# Fluorescence correlation function for diffusion through a Gaussian volume with triplet blinking

Molecules that diffuse through a focused beam and switch between an emitting state and a dark triplet state give a fluctuating fluorescence signal. This page derives the correlation function of that signal for excitation by $n$ photons, so that one calculation covers one-photon ($n=1$) and two-photon ($n=2$) excitation.

## Definition and premises

Let $F(t)$ be the instantaneous rate of detected photons, fixed by the positions and states of all molecules at time $t$. Angle brackets denote the average over the stationary ensemble, and $\delta F=F-\langle F\rangle$. For a lag $t\ge 0$ we define

$$G(t)=\frac{\langle\delta F(0)\,\delta F(t)\rangle}{\langle F\rangle^2}.\tag{1}$$

With this convention, $\langle F(0)F(t)\rangle/\langle F\rangle^2=1+G(t)$.

**P1. Independent molecules.** The sample holds $M$ identical, statistically independent molecules in a periodic box of volume $V$. It is in a stationary state, and no molecule is created or bleached. We take the limit $M,V\to\infty$ at fixed number density $c=M/V$ and fixed lag.

**P2. Free diffusion.** Each molecule diffuses in three dimensions with a coefficient $D$ that is the same in all its electronic states. There is no flow and no force on the molecules, so their stationary distribution is uniform.

**P3. Two-state blinking.** A molecule is either bright or dark. The bright state comprises the singlet levels $S_0$ and $S_1$, taken to be in instantaneous equilibrium with each other. The dark state is the lowest triplet level. Switching is a Markov process with rate $k_d$ from bright to dark and rate $k_b$ from dark to bright. Both rates are independent of position and time.

If a bright molecule spends a fraction $\eta$ of its time in $S_1$, and $k_{\mathrm{isc}}$ is the rate of intersystem crossing out of $S_1$, then $k_d=\eta\,k_{\mathrm{isc}}$. P3 assigns one effective value of $\eta$ to all positions. This is a separate premise of the model and does not follow from the beam profile below.

**P4. Gaussian volume.** The excitation intensity, taken as steady in time, is

$$I(\mathbf r)=I_0\exp\left[-\frac{2(x^2+y^2)}{w^2}-\frac{2z^2}{z_0^2}\right].$$

Here $w$ and $z_0$ are the lateral and axial distances at which the **intensity** falls to $e^{-2}$ of its peak. The emission rate of a bright molecule is proportional to $I^n$, without saturation and without dependence on orientation. The collection efficiency is uniform. A bright molecule at $\mathbf r$ therefore gives detected photons at the rate $qW(\mathbf r)$, where $q$ is the rate at the centre and

$$W(\mathbf r)=\left[\frac{I(\mathbf r)}{I_0}\right]^n=\exp\left[-\frac{2n(x^2+y^2)}{w^2}-\frac{2nz^2}{z_0^2}\right].\tag{2}$$

**P5. Ideal detection.** For a given history $F(t)$, the detected photons form a Poisson process of rate $F(t)$. There is no background, dead time or afterpulsing.

## Step 1: From photon counts to the rate

We first show that Eq. (1) can be obtained from photon counts. Let $m_1$ and $m_2$ be the counts in two non-overlapping bins of width $\Delta$ that start at times $0$ and $t$. By P5, for a given history they are independent Poisson variables whose means are the integrals of $F$ over the bins. Averaging first over the counts and then over the histories gives

$$\langle m_1\rangle=\langle m_2\rangle=\langle F\rangle\Delta,\qquad \langle m_1m_2\rangle=\int_0^\Delta dt_1\int_t^{t+\Delta}dt_2\,\langle F(t_1)F(t_2)\rangle .$$

As $\Delta\to0$ at fixed $t>0$, the double integral approaches $\Delta^2\langle F(0)F(t)\rangle$. Hence $\langle m_1m_2\rangle/(\langle m_1\rangle\langle m_2\rangle)-1$ tends to $G(t)$.

A Poisson variable of mean $\mu$ has second moment $\mu^2+\mu$. Correlating a bin with itself therefore adds a shot-noise term $1/(\langle F\rangle\Delta)$ to the normalised result. This term is not part of Eq. (1), and $G(0)$ corresponds to the limit of the count correlation as $t\to0$ from above.

## Step 2: From many molecules to one

Give molecule $j$ a position $\mathbf r_j(t)$ and an indicator $b_j(t)$, equal to 1 when it is bright and 0 when it is dark. By P4 the total rate is

$$F(t)=\sum_{j=1}^M f_j(t),\qquad f_j(t)=q\,W(\mathbf r_j(t))\,b_j(t).$$

The molecules are identical, so $\langle F\rangle=M\langle f\rangle$, where $f$ is the signal of any one of them. The covariance of $F$ is a double sum over molecules $j$ and $l$. For $j\ne l$, independence (P1) gives $\langle\delta f_j(0)\,\delta f_l(t)\rangle=\langle\delta f_j\rangle\langle\delta f_l\rangle=0$. The $M$ terms with $j=l$ are equal, which leaves

$$\langle\delta F(0)\,\delta F(t)\rangle=M\left[\langle f(0)f(t)\rangle-\langle f\rangle^2\right].\tag{3}$$

## Step 3: Separating motion from blinking

The motion does not depend on the electronic state (P2), and the switching rates do not depend on the position (P3). The processes $\mathbf r(t)$ and $b(t)$ are therefore independent, and the averages factorise:

$$\langle f\rangle=q\,\langle W\rangle\langle b\rangle,\qquad \langle f(0)f(t)\rangle=q^2\,\langle W(\mathbf r(0))\,W(\mathbf r(t))\rangle\,\langle b(0)b(t)\rangle .$$

The initial position has the uniform probability density $1/V$. Let $P(\mathbf r-\mathbf r',t)$ be the probability density for arriving at $\mathbf r$ a time $t$ after starting at $\mathbf r'$. As the box grows, $V\langle W\rangle$ tends to $J$ and $V\langle W(\mathbf r(0))W(\mathbf r(t))\rangle$ tends to $\Phi(t)$, with the integrals over all space

$$J=\int W(\mathbf r)\,d^3r,\qquad \Phi(t)=\iint W(\mathbf r)\,P(\mathbf r-\mathbf r',t)\,W(\mathbf r')\,d^3r\,d^3r' .\tag{4}$$

The first term of Eq. (3) thus tends to $cq^2\langle b(0)b(t)\rangle\Phi(t)$. The second term behaves as $cq^2\langle b\rangle^2J^2/V$ and vanishes in the limit of P1. The mean rate becomes

$$\langle F\rangle=c\,q\,\langle b\rangle J.\tag{5}$$

Dividing the covariance by the square of Eq. (5) cancels $q$:

$$G(t)=\frac{\Phi(t)}{cJ^2}\,B(t),\qquad B(t)=\frac{\langle b(0)b(t)\rangle}{\langle b\rangle^2}.\tag{6}$$

The problem has now split into a kinetic factor $B(t)$ and a geometric factor $\Phi(t)/J^2$.

## Step 4: The blinking factor

Let $p(t)$ be the probability that a molecule is bright. By P3 it loses probability at the rate $k_dp$ and regains it at the rate $k_b(1-p)$:

$$\frac{dp}{dt}=-k_d\,p+k_b\,(1-p)=k_b-(k_d+k_b)\,p .$$

Define the triplet fraction $T$ and the triplet relaxation time $\tau_T$ by

$$T=\frac{k_d}{k_d+k_b},\qquad \tau_T=\frac{1}{k_d+k_b}.\tag{7}$$

The rate equation then reads $dp/dt=-[p-(1-T)]/\tau_T$. Its stationary solution is $\langle b\rangle=1-T$, so $T$ is the stationary probability of the dark state. Any deviation from the stationary value decays as $e^{-t/\tau_T}$. For a molecule known to be bright at time zero, $p(0)=1$, the initial deviation is $T$, and

$$p(t)=1-T+T\,e^{-t/\tau_T}.$$

The product $b(0)b(t)$ equals 1 if the molecule is bright at both times and 0 otherwise. Its average is the probability of being bright at time zero, multiplied by the conditional probability of being bright at time $t$. Thus $\langle b(0)b(t)\rangle=(1-T)\,p(t)$, and division by $(1-T)^2$ gives

$$B(t)=1+\frac{T}{1-T}\,e^{-t/\tau_T}.\tag{8}$$

## Step 5: The diffusion factor

By P2, $P$ solves $\partial P/\partial t=D\nabla^2P$ and starts as a delta function. In unbounded space it is a product of three one-dimensional kernels, one for each Cartesian component $s$ of the displacement:

$$g(s,t)=\frac{1}{\sqrt{4\pi Dt}}\exp\left(-\frac{s^2}{4Dt}\right).$$

Each kernel satisfies $\partial g/\partial t=D\,\partial^2g/\partial s^2$ and has unit area. Its variance is $2Dt$, so it contracts to a delta function as $t\to0$.

The profile in Eq. (2) is also a product of three factors, each of the form

$$u(x)=e^{-2x^2/a^2}.$$

The width is $a=w/\sqrt n$ for the two lateral directions and $a=z_0/\sqrt n$ for the axial one. Both integrals in Eq. (4) therefore split into three one-dimensional problems. We evaluate them with the Gaussian integral $\int_{-\infty}^{\infty}e^{-\beta x^2}dx=\sqrt{\pi/\beta}$, valid for $\beta>0$.

One direction contributes to $J$ the factor

$$j_a=\int u(x)\,dx=a\sqrt{\frac{\pi}{2}},\tag{9}$$

and to $\Phi$ the factor

$$\phi_a(t)=\iint e^{-2(x^2+x'^2)/a^2}\,g(x-x',t)\,dx\,dx' .$$

Introduce the midpoint $X=(x+x')/2$ and the displacement $s=x-x'$. The Jacobian has magnitude 1, and $x^2+x'^2=2X^2+s^2/2$. The double integral separates:

$$\phi_a(t)=\int e^{-4X^2/a^2}\,dX\;\int e^{-s^2/a^2}\,g(s,t)\,ds .$$

The integral over $X$ is $a\sqrt\pi/2$. The integral over $s$ is Gaussian with $\beta=1/a^2+1/(4Dt)$, and equals

$$\frac{1}{\sqrt{4\pi Dt}}\,\sqrt{\frac{\pi}{1/a^2+1/(4Dt)}}=\left(1+\frac{4Dt}{a^2}\right)^{-1/2}.$$

Dividing their product by $j_a^2=\pi a^2/2$ gives the contribution of one direction:

$$\frac{\phi_a(t)}{j_a^2}=\frac{1}{a\sqrt\pi}\left(1+\frac{4Dt}{a^2}\right)^{-1/2}.\tag{10}$$

We now multiply two lateral copies of Eq. (10), with $a^2=w^2/n$, and one axial copy, with $a^2=z_0^2/n$:

$$\frac{\Phi(t)}{J^2}=\frac{n^{3/2}}{\pi^{3/2}w^2z_0}\left(1+\frac{4nDt}{w^2}\right)^{-1}\left(1+\frac{4nDt}{z_0^2}\right)^{-1/2}.\tag{11}$$

At $t=0$ the propagator is a delta function, so $\Phi(0)=\int W^2d^3r$. The reciprocal of the prefactor in Eq. (11) defines the effective volume:

$$V_{\mathrm{eff}}=\frac{\left(\int W\,d^3r\right)^2}{\int W^2\,d^3r}=\left(\frac{\pi}{n}\right)^{3/2}w^2z_0 .\tag{12}$$

## Result

Define the effective number of molecules, the diffusion time and the aspect ratio by

$$N=cV_{\mathrm{eff}},\qquad \tau_D=\frac{w^2}{4nD},\qquad \kappa=\frac{z_0}{w}.\tag{13}$$

Then $4nDt/w^2=t/\tau_D$ and $4nDt/z_0^2=t/(\kappa^2\tau_D)$. Inserting Eqs. (8) and (11) into Eq. (6) gives, under premises P1 to P5,

$$\boxed{G(t)=\frac1N\left(1+\frac{t}{\tau_D}\right)^{-1}\left(1+\frac{t}{\kappa^2\tau_D}\right)^{-1/2}\left[1+\frac{T}{1-T}\,e^{-t/\tau_T}\right]}\tag{14}$$

We write $H(t)$ for the product of the two diffusion brackets, so that $G=HB/N$ and $H(0)=1$. The derivation needed no ordering of $\tau_T$ and $\tau_D$, because the factorisation in Step 3 rests on independence.

The two kinds of excitation give the same functional form with different parameters:

| Excitation | $\tau_D$ | $N$ | $\kappa$ |
|---|---|---|---|
| One photon, $n=1$ | $w^2/(4D)$ | $c\,\pi^{3/2}w^2z_0$ | $z_0/w$ |
| Two photons, $n=2$ | $w^2/(8D)$ | $c\,(\pi/2)^{3/2}w^2z_0$ | $z_0/w$ |

Squaring the intensity narrows the profile by $\sqrt2$ along each axis. At equal $w$ and $z_0$, this halves the diffusion time, divides the effective volume by $2^{3/2}$ and leaves the aspect ratio unchanged.

## Consequences

**Amplitude.** Since $B(0)=1/(1-T)$, the amplitude is

$$G(0)=\frac{1}{N(1-T)}.\tag{15}$$

It is the reciprocal of the mean number of bright molecules in the effective volume. The number $N$ counts bright and dark molecules together, and $1/N$ is the amplitude of the curve after the blinking factor has been divided out.

**Switching rates.** Inverting Eq. (7) gives $k_d=T/\tau_T$ and $k_b=(1-T)/\tau_T$. The triplet lifetime is therefore $1/k_b=\tau_T/(1-T)$, which exceeds $\tau_T$ for $T>0$.

**Diffusion time.** The mean-square lateral displacement is $4Dt$. At $t=\tau_D$ it equals $w^2/n$, the squared $e^{-2}$ radius of $W$. The factor $H$ decreases monotonically and reaches $1/2$ at the lag $\xi\tau_D$, where $\xi$ is the positive root of

$$(1+\xi)^2\left(1+\frac{\xi}{\kappa^2}\right)=4 .\tag{16}$$

The left side is 1 at $\xi=0$ and exceeds 4 at $\xi=1$. The half-decay time is thus shorter than $\tau_D$, and it approaches $\tau_D$ as $\kappa\to\infty$.

**Long lags.** When $t$ is much longer than $\tau_T$, $\tau_D$ and $\kappa^2\tau_D$, Eq. (14) tends to $\kappa(\tau_D/t)^{3/2}/N$. Substituting Eqs. (12) and (13) cancels $w$, $z_0$ and $n$:

$$G(t)\simeq\frac{1}{c\,(4\pi Dt)^{3/2}}.\tag{17}$$

The tail is the probability density $P(\mathbf 0,t)$ of returning to the starting point, divided by the number density.

**Brightness.** The product of three factors from Eq. (9) is $J=(\pi/2n)^{3/2}w^2z_0=V_{\mathrm{eff}}/2^{3/2}$. Equation (5) then becomes

$$\langle F\rangle=\varepsilon N,\qquad \varepsilon=\frac{q\,(1-T)}{2^{3/2}}.\tag{18}$$

We call $\varepsilon$ the brightness. It is the mean count rate per effective molecule and includes the time spent in the triplet state.

## Several species

Take independent species $i$ that do not interconvert. Each obeys P1 to P5 with the same profile $W$, and each has its own $c_i$, $q_i$, $D_i$ and switching rates. The mean rates add, so $\langle F\rangle=\sum_i\varepsilon_iN_i$ by Eq. (18).

Covariances between different species vanish by the argument of Step 2. The covariance of species $i$ is its own correlation function multiplied by its squared mean rate, namely $(\varepsilon_iN_i)^2H_iB_i/N_i$. Summing these terms and dividing by $\langle F\rangle^2$ gives

$$G(t)=\frac{\sum_i\varepsilon_i^2N_i\,H_i(t)\,B_i(t)}{\left(\sum_i\varepsilon_iN_i\right)^2}.\tag{19}$$

Each species enters with its number multiplied by its **squared brightness**. To compare with the single-species form, write Eq. (19) as $G=N_{\mathrm{app}}^{-1}\sum_iA_iH_iB_i$, with weights that sum to one:

$$A_i=\frac{\varepsilon_i^2N_i}{\sum_l\varepsilon_l^2N_l},\qquad N_{\mathrm{app}}=\frac{\left(\sum_i\varepsilon_iN_i\right)^2}{\sum_i\varepsilon_i^2N_i}.\tag{20}$$

Expanding the products and collecting the terms of each pair of species gives

$$\Big(\sum_iN_i\Big)\Big(\sum_i\varepsilon_i^2N_i\Big)-\Big(\sum_i\varepsilon_iN_i\Big)^2=\sum_{i<l}N_iN_l\,(\varepsilon_i-\varepsilon_l)^2\ge0 .$$

Hence $N_{\mathrm{app}}\le\sum_iN_i$. The apparent number equals the total number when all species present have the same brightness, and is smaller otherwise.

## Numerical illustration: two-photon excitation of a dye solution

We represent a coumarin dye in ethanol under two-photon excitation ($n=2$) by a model solution that obeys P1 to P5. The parameters below are assumed round values, so the results belong to the model and are not properties of a real dye or solvent.

| Assumed parameter | Value |
|---|---|
| Lateral intensity radius $w$ | 350 nm |
| Axial intensity half-length $z_0$ | 1400 nm |
| Diffusion coefficient $D$ | 5 × 10⁻⁶ cm²/s |
| Effective $S_1$ fraction $\eta$ | 0.01 |
| Intersystem crossing rate $k_{\mathrm{isc}}$ | 10⁷ s⁻¹ |
| Triplet decay rate $k_b$ | 4 × 10⁵ s⁻¹ |
| Detected rate at the centre $q$ | 10⁵ s⁻¹ |

The number density is set to 6 × 10¹² cm⁻³, which is 9.96 nmol/L.

Equation (12) gives an effective volume of 0.338 µm³. From Eq. (13), $N$ = 2.03, $\kappa$ = 4.0 and $\tau_D=w^2/(8D)$ = 30.6 µs. The rate into the dark state is $k_d$ = 1.00 × 10⁵ s⁻¹, so Eq. (7) gives $T$ = 0.200 and $\tau_T$ = 2 µs. By Eq. (18) the brightness is 2.83 × 10⁴ s⁻¹ and the mean count rate is 5.73 × 10⁴ s⁻¹.

Equation (14) then gives the following curve.

| Lag | $t$ in µs | $H(t)$ | $B(t)$ | $G(t)$ |
|---|---|---|---|---|
| $0$ | 0 | 1 | 1.250 | 0.617 |
| $\tau_T$ | 2 | 0.937 | 1.092 | 0.505 |
| $5\tau_T$ | 10 | 0.746 | 1.002 | 0.369 |
| $\tau_D$ | 30.6 | 0.485 | 1.000 | 0.239 |
| $\kappa^2\tau_D$ | 490 | 0.0416 | 1.000 | 0.0205 |
| $10^2\kappa^2\tau_D$ | 49000 | 6.22 × 10⁻⁵ | 1.000 | 3.07 × 10⁻⁵ |

The amplitude corresponds to $N(1-T)$ = 1.62 bright molecules, as Eq. (15) requires. At $5\tau_T$ the blinking factor is within one percent of unity while $H$ is still above $1/2$, so in this model blinking relaxes before diffusion does. Equation (16) places the half-decay of $H$ at 28.9 µs. At the last lag in the table, the tail formula (17) gives 3.09 × 10⁻⁵, within one percent of the full expression.

Blinking lifts the correlation only at short lags, where $G$ levels off at 0.617 instead of $1/N$ = 0.494. The plot compares Eq. (14) with its diffusion part $H/N$ on a logarithmic lag axis, for $N$ = 2.03, $\kappa$ = 4.0 and $T$ = 0.200. The two curves merge after a few times $\tau_T$ = 2 µs and then fall together, passing half of $1/N$ just before $\tau_D$ = 30.6 µs.

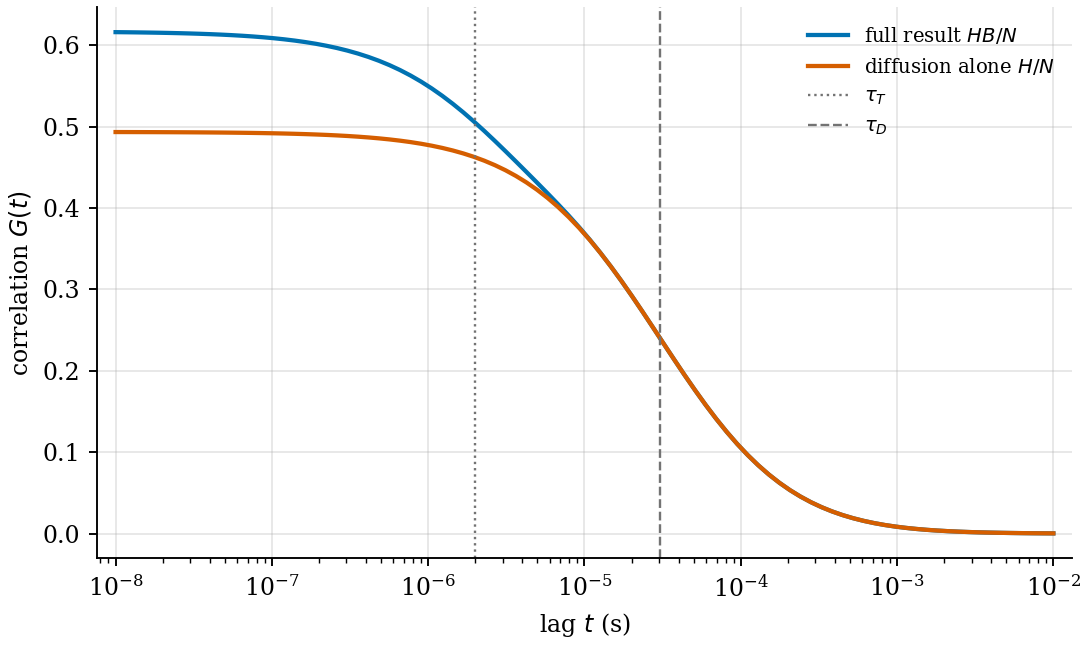

Reading the same curve with the one-photon relations, at the same intensity widths $w$ and $z_0$, would give a diffusion coefficient of 1.00 × 10⁻⁵ cm²/s and a number density of 2.12 × 10¹² cm⁻³. The first is too large by a factor of 2, and the second is too small by a factor of $2^{3/2}$.

Finally, add to this solution a second model species, with an assumed number density of 0.05 times that of the dye and an assumed brightness of 4 times that of the dye. It makes up 4.76 percent of the molecules and supplies 16.7 percent of the photons, but its weight in Eq. (20) is 44.4 percent. The total number in the effective volume rises from 2.03 to 2.13, while the apparent number $N_{\mathrm{app}}$ falls to 1.62.